\section*{Period jitter from the phase noise of a ring oscillator}

An oscillator of mean frequency $f_0$ has phase noise $\mathcal{L}(f)$ at offset $f$ from the carrier. When white noise sources make $\mathcal{L}$ fall as $1/f^2$, the product
\begin{equation}
K=f^2\mathcal{L}(f) \label{eq:K}
\end{equation}
does not depend on the offset, and it fixes the jitter:
\begin{equation}
\sigma^2=\frac{\mathcal{L}(f)\,f^2}{f_0^3},\qquad
\sigma^2(\tau)=\frac{\mathcal{L}(f)\,f^2\,\tau}{f_0^2}. \label{eq:result}
\end{equation}
Here $\sigma$ is the rms period jitter, the standard deviation of one period about its mean $T_0=1/f_0$. The quantity $\sigma^2(\tau)$ is the variance of the time between two rising edges that are $N$ periods apart, with $\tau=N/f_0$.

\textbf{Conventions.} $\mathcal{L}$ is in linear units of 1/Hz, so a level of $X$ dBc/Hz means $\mathcal{L}=10^{X/10}$ per hertz. Route 1 takes $\mathcal{L}$ as half the one-sided spectral density of the phase, $\mathcal{L}=S_\varphi/2$, with phase in radians. Route 2 takes it as the power density in one sideband divided by the carrier power. Angle brackets denote averages over the noise.

The worked case is a model CMOS ring at 1 GHz with $-100$ dBc/Hz at 1 MHz offset.

\textbf{Predict.} Before any derivation, decide how the rms jitter grows when the delay becomes four times as long. Then read on.

\emph{Check.} The variance in \eqref{eq:result} is proportional to $\tau$, so the rms value doubles. Both routes have to produce this square-root growth.

\section*{Route 1: filtering the frequency noise}

\subsection*{Step 1. From white frequency noise to phase noise}

Write the total angle of the oscillation as $2\pi f_0t+\varphi(t)$. The rate of change of $\varphi$ is set by the frequency fluctuation $\nu(t)$:
\begin{equation}
\frac{d\varphi}{dt}=2\pi\nu(t). \label{eq:nu}
\end{equation}
The premise is that the white noise sources make $\nu$ a stationary white noise of zero mean, with constant one-sided density $S_\nu$.

\textbf{Predict.} Which power of $f$ appears in the phase density?

\emph{Check.} A component of $\nu$ at frequency $f$ with amplitude $A$ integrates to a phase component of amplitude $2\pi A/(2\pi f)=A/f$. Densities go with the square of amplitudes, hence
\begin{equation}
S_\varphi(f)=\frac{S_\nu}{f^2},\qquad
\mathcal{L}(f)=\frac{S_\nu}{2f^2},\qquad K=\frac{S_\nu}{2}. \label{eq:Snu}
\end{equation}
This is the $1/f^2$ law, and it ties the constant $K$ to the strength of the frequency noise.

\subsection*{Step 2. From phase to edge times}

Rising edge number $k$ occurs at the time $t_k$ at which the total angle equals $2\pi k$. Subtracting this condition for edge $0$ from that for edge $N$ gives
\begin{equation}
2\pi f_0(t_N-t_0)+\varphi(t_N)-\varphi(t_0)=2\pi N .
\end{equation}
The error of the interval is therefore
\begin{equation}
t_N-t_0-\frac{N}{f_0}=-\frac{\varphi(t_N)-\varphi(t_0)}{2\pi f_0}. \label{eq:edge}
\end{equation}
The minus sign says that a phase running ahead brings the edge early. For small jitter the phase change on the right is taken over the nominal delay $\tau$. With $\Delta\varphi=\varphi(t+\tau)-\varphi(t)$,
\begin{equation}
\sigma^2(\tau)=\frac{\langle\Delta\varphi^2\rangle}{(2\pi f_0)^2}. \label{eq:convert}
\end{equation}

\subsection*{Step 3. The weight of each offset}

By \eqref{eq:nu}, $\Delta\varphi$ is $2\pi$ times the integral of $\nu$ over a window of length $\tau$.

\textbf{Predict.} Which frequency fluctuations does such a window suppress: those that are slow compared with $\tau$, or those that complete whole cycles inside it?

\emph{Check.} A fluctuation that completes whole cycles integrates to zero. A slow one changes by a small part of its amplitude over the window and passes. The squared magnitude of the window's response is
\begin{equation}
|H(f)|^2=\left|2\pi\int_0^\tau e^{i2\pi fs}\,ds\right|^2
=\frac{4\sin^2(\pi f\tau)}{f^2}. \label{eq:H}
\end{equation}
It vanishes at $f\tau=1,2,3,\dots$ and tends to $4\pi^2\tau^2$ as $f\to0$. Since $\nu$ is stationary, the variance of the filtered signal is the integral of density times weight:
\begin{equation}
\langle\Delta\varphi^2\rangle=\int_0^\infty S_\nu|H(f)|^2\,df
=K\int_0^\infty\frac{8\sin^2(\pi f\tau)}{f^2}\,df. \label{eq:var}
\end{equation}

\subsection*{Step 4. The integral}

\textbf{Predict.} Without integrating, find the power of $\tau$ in the answer. Use the height of the weight at $f=0$ and the position of its first zero.

\emph{Check.} The height goes as $\tau^2$ and the width as $1/\tau$, so the area goes as $\tau$. The substitution $x=\pi f\tau$ makes this precise:
\begin{equation}
\int_0^\infty\frac{\sin^2(\pi f\tau)}{f^2}\,df
=\pi\tau\int_0^\infty\frac{\sin^2x}{x^2}\,dx .
\end{equation}
Integrate by parts, with $-1/x$ as the integral of $1/x^2$. The boundary term $-\sin^2x/x$ vanishes at both ends, and the derivative of $\sin^2x$ is $\sin2x$. What remains is Dirichlet's integral:
\begin{equation}
\int_0^\infty\frac{\sin^2x}{x^2}\,dx=\int_0^\infty\frac{\sin2x}{x}\,dx=\frac{\pi}{2}. \label{eq:dirichlet}
\end{equation}
Equation \eqref{eq:var} becomes
\begin{equation}
\langle\Delta\varphi^2\rangle=K\cdot\frac{8\pi^2\tau}{2}=4\pi^2\tau K .
\end{equation}
Division by $(2\pi f_0)^2$, as \eqref{eq:convert} demands, gives
\begin{equation}
\sigma^2(\tau)=\frac{K\tau}{f_0^2}=\frac{\mathcal{L}(f)f^2\tau}{f_0^2}.
\end{equation}
One period has $\tau=1/f_0$, which yields $\sigma^2=\mathcal{L}(f)f^2/f_0^3$. Both parts of \eqref{eq:result} are derived.

\section*{Route 2: the spectrum of a train of jittery edges}

This route runs the other way. It starts from the jitter of single periods, computes the power spectrum of the waveform and reads off the sidebands. It uses neither a phase density nor a filter acting on frequency noise.

\subsection*{Step 1. Independent periods}

Let successive periods be $T_0+\varepsilon_k$. The errors $\varepsilon_k$ are independent Gaussian variables of zero mean and variance $\sigma^2$. Independence of the errors is the premise of this route.

\textbf{Predict.} What is the variance of the time taken by $N$ periods?

\emph{Check.} Variances of independent errors add, so
\begin{equation}
\sigma^2(\tau)=N\sigma^2=f_0\tau\,\sigma^2. \label{eq:add}
\end{equation}
The growth with delay is settled. The remaining task is to connect $\sigma^2$ with $\mathcal{L}$.

\subsection*{Step 2. Correlations between edges}

Represent each rising edge by a unit impulse at its time $t_k$. The two-sided power density at frequency $F$ is the limit
\begin{equation}
S(F)=\lim_{M\to\infty}\frac{f_0}{M}\left\langle\left|\sum_{k=1}^{M}e^{-i2\pi Ft_k}\right|^2\right\rangle , \label{eq:periodogram}
\end{equation}
because $M$ edges occupy the mean time $M/f_0$. Squaring the sum produces pairs of edges. Two edges $m$ periods apart contribute the average of $m$ independent factors, which is $\chi^m$ with
\begin{equation}
\chi=\left\langle e^{-i2\pi F(T_0+\varepsilon)}\right\rangle
=e^{-i2\pi FT_0}\,e^{-a},\qquad a=2(\pi F\sigma)^2. \label{eq:chi}
\end{equation}
The factor $e^{-a}$ is the Gaussian average of $e^{-i2\pi F\varepsilon}$.

There are $M-m$ pairs at separation $m$. For $\sigma>0$ and $F\neq0$ one has $|\chi|<1$, so the sum over $m$ converges and $(M-m)/M$ may be replaced by 1 in the limit:
\begin{equation}
S(F)=f_0\left[1+\sum_{m=1}^{\infty}\left(\chi^m+\chi^{*m}\right)\right]
=f_0\,\frac{1-|\chi|^2}{|1-\chi|^2}. \label{eq:S}
\end{equation}

\subsection*{Step 3. Near the carrier}

Set $F=f_0+f$ and define $\theta=2\pi f/f_0$, the angle by which the offset slips in one period. Then $2\pi FT_0=2\pi+\theta$, and the full turn drops out. Multiplying numerator and denominator of \eqref{eq:S} by $e^{a}/2$ gives
\begin{equation}
S(f_0+f)=f_0\,\frac{\sinh a}{\cosh a-\cos\theta}. \label{eq:kernel}
\end{equation}

\textbf{Predict.} Does this density diverge at zero offset, as $K/f^2$ does?

\emph{Check.} At $\theta=0$ the denominator is $\cosh a-1$, which is positive for $a>0$. The jitter spreads the carrier into a line of finite height.

\subsection*{Step 4. Carrier power and sideband}

To leading order in $f/f_0$, replace $F$ in $a$ by $f_0$, so that $a=2\pi^2f_0^2\sigma^2$. The carrier power is the area of the line over offsets from $-f_0/2$ to $f_0/2$, where $\theta$ runs from $-\pi$ to $\pi$ and $df=f_0\,d\theta/(2\pi)$. In the series form
\begin{equation}
\frac{\sinh a}{\cosh a-\cos\theta}=1+2\sum_{m=1}^{\infty}e^{-am}\cos m\theta ,
\end{equation}
each cosine integrates to zero and the 1 gives $2\pi$. With $a$ held at its value for $F=f_0$, the carrier power is $f_0\cdot f_0=f_0^2$. Therefore
\begin{equation}
\mathcal{L}(f)=\frac{S(f_0+f)}{f_0^2}
=\frac{1}{f_0}\,\frac{\sinh a}{\cosh a-\cos\theta}. \label{eq:Lc}
\end{equation}
For $a\ll1$ and $|\theta|\ll1$ this becomes a Lorentzian,
\begin{equation}
\mathcal{L}(f)=\frac{1}{f_0}\,\frac{2a}{a^2+\theta^2}. \label{eq:lorentz}
\end{equation}

\textbf{Predict.} On which side of $|\theta|=a$ does the $1/f^2$ law lie?

\emph{Check.} It needs $|\theta|\gg a$, where $a^2$ drops out of the denominator:
\begin{equation}
\mathcal{L}(f)=\frac{2a}{f_0\theta^2}
=\frac{4\pi^2f_0^2\sigma^2}{f_0}\cdot\frac{f_0^2}{4\pi^2f^2}
=\frac{f_0^3\sigma^2}{f^2}. \label{eq:far}
\end{equation}
Solving for the variance gives $\sigma^2=\mathcal{L}(f)f^2/f_0^3$. Insertion in \eqref{eq:add} gives $\sigma^2(\tau)=\mathcal{L}(f)f^2\tau/f_0^2$. The second route has reached \eqref{eq:result}.

The line has fallen to half its height at $|\theta|=a$, which is the offset
\begin{equation}
f_{\mathrm h}=\frac{af_0}{2\pi}=\pi f_0^3\sigma^2=\pi K. \label{eq:fh}
\end{equation}
The constant $K$ thus sets the width of the carrier as well as the jitter.

\section*{The numbers for the ring}

\textbf{Predict.} Estimate the rms period jitter of the model ring. Convert the decibel value first, and take the square root last.

\emph{Check.} The data give $K=100$ Hz. Dividing by $f_0^3$ and taking the root gives $\sigma=0.316$ ps, which is 0.0316\,\% of the period. Longer delays give the following values.

\begin{center}
\begin{tabular}{cc}
Delay $\tau$ (ns) & Accumulated rms jitter (ps)\\ \hline
10 & 1\\
100 & 3.16\\
1000 & 10
\end{tabular}
\end{center}

Each row has ten times the delay of the row above and $\sqrt{10}$ times its jitter.

The half-width \eqref{eq:fh} is 314 Hz, less than a thousandth of the offset at which $\mathcal{L}$ is given. The given point therefore lies on the $1/f^2$ flank. As a check on the limits taken in Route 2, put this $\sigma$ into \eqref{eq:kernel} with $a$ evaluated at the true frequency of each sideband, and divide by $f_0^2$. The mean of the upper and lower sidebands then differs from the given $\mathcal{L}$ by 4.2 parts per million.

The plot below shows the line \eqref{eq:Lc} of the ring together with the law $K/f^2$, for $f_0=1$ GHz and $\sigma=0.316$ ps. Far above the half-width the two curves coincide, and the given point lies on this common flank. Below the half-width the line levels off, while $K/f^2$ keeps rising towards the carrier.

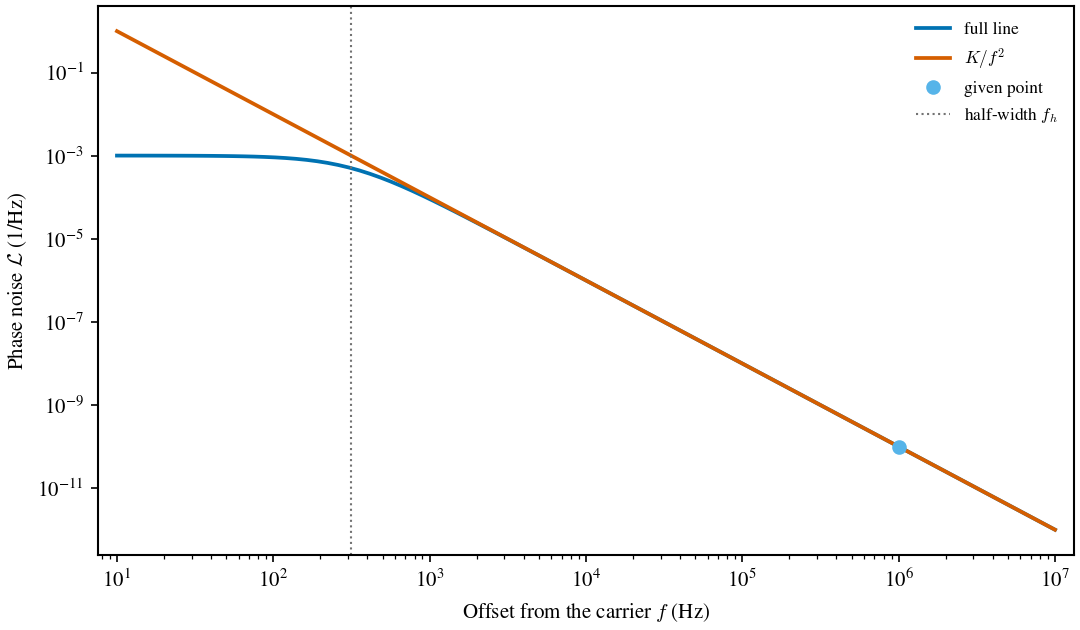

\section*{What each route assumes}

\textbf{Route 1} assumes the following.
\begin{itemize}
\item The frequency fluctuation is stationary and white, so $\mathcal{L}=K/f^2$ holds at every offset that carries weight in \eqref{eq:var}. Offsets below $1/\tau$ supply 90.3\,\% of the variance. For a single period this range extends up to $f_0$, and offsets below 1 MHz supply 0.200\,\%. The given point serves to fix $K$; the period jitter comes mostly from larger offsets.
\item The jitter is small enough for the phase change between two edges to be taken over the nominal delay.
\item $\mathcal{L}$ is half the one-sided phase density.
\end{itemize}
The derivation uses second moments alone, so it requires no Gaussian distribution.

\textbf{Route 2} assumes the following.
\begin{itemize}
\item Period errors are independent and have equal variance. If neighbouring errors had a correlation coefficient $\rho$, two periods would have the variance $2\sigma^2(1+\rho)$, and \eqref{eq:add} would fail for $\rho\neq0$.
\item The errors are Gaussian, which gives the closed form \eqref{eq:chi}.
\item Every rising edge starts the same pulse. The pulse shape then multiplies $S$ by a fixed function of frequency. If that function is continuous and nonzero at $f_0$, it cancels between carrier and sideband as $f/f_0\to0$.
\item The offset satisfies $f_{\mathrm h}\ll|f|\ll f_0$, and $\mathcal{L}$ is a ratio of sideband density to carrier power.
\end{itemize}

Both routes exclude correlation between successive periods: $\nu$ is white in the first, the $\varepsilon_k$ are independent in the second. They differ in what they call $\mathcal{L}$. Since both give the same $\sigma^2$ for the same $\mathcal{L}$, the two definitions agree on the flank $f_{\mathrm h}\ll|f|\ll f_0$ when the premises of both routes hold.

\section*{Try it yourself}

\textbf{1.} Find the rms difference between two successive periods of the ring.

\textbf{2.} The period jitter is to be 0.1 ps at the same $f_0$. Which phase noise at 1 MHz offset does this require?

\textbf{3.} A noiseless divider reduces the frequency by 4. Predict the variance of the output period from \eqref{eq:result}, then check it by adding periods.

\subsection*{Answers}

\textbf{1.} The difference of two independent errors has variance $2\sigma^2$, so the rms value is $\sqrt2\,\sigma=0.447$ ps.

\textbf{2.} Solving \eqref{eq:result} gives $\mathcal{L}=\sigma^2f_0^3/f^2$, which is $-110$ dBc/Hz.

\textbf{3.} The divider divides the phase by 4, so $\mathcal{L}$ falls by 16 at a fixed offset, while $f_0^3$ falls by 64. The variance becomes $64/16=4$ times $\sigma^2$. One output period consists of four independent input periods, and their variances add to the same $4\sigma^2$.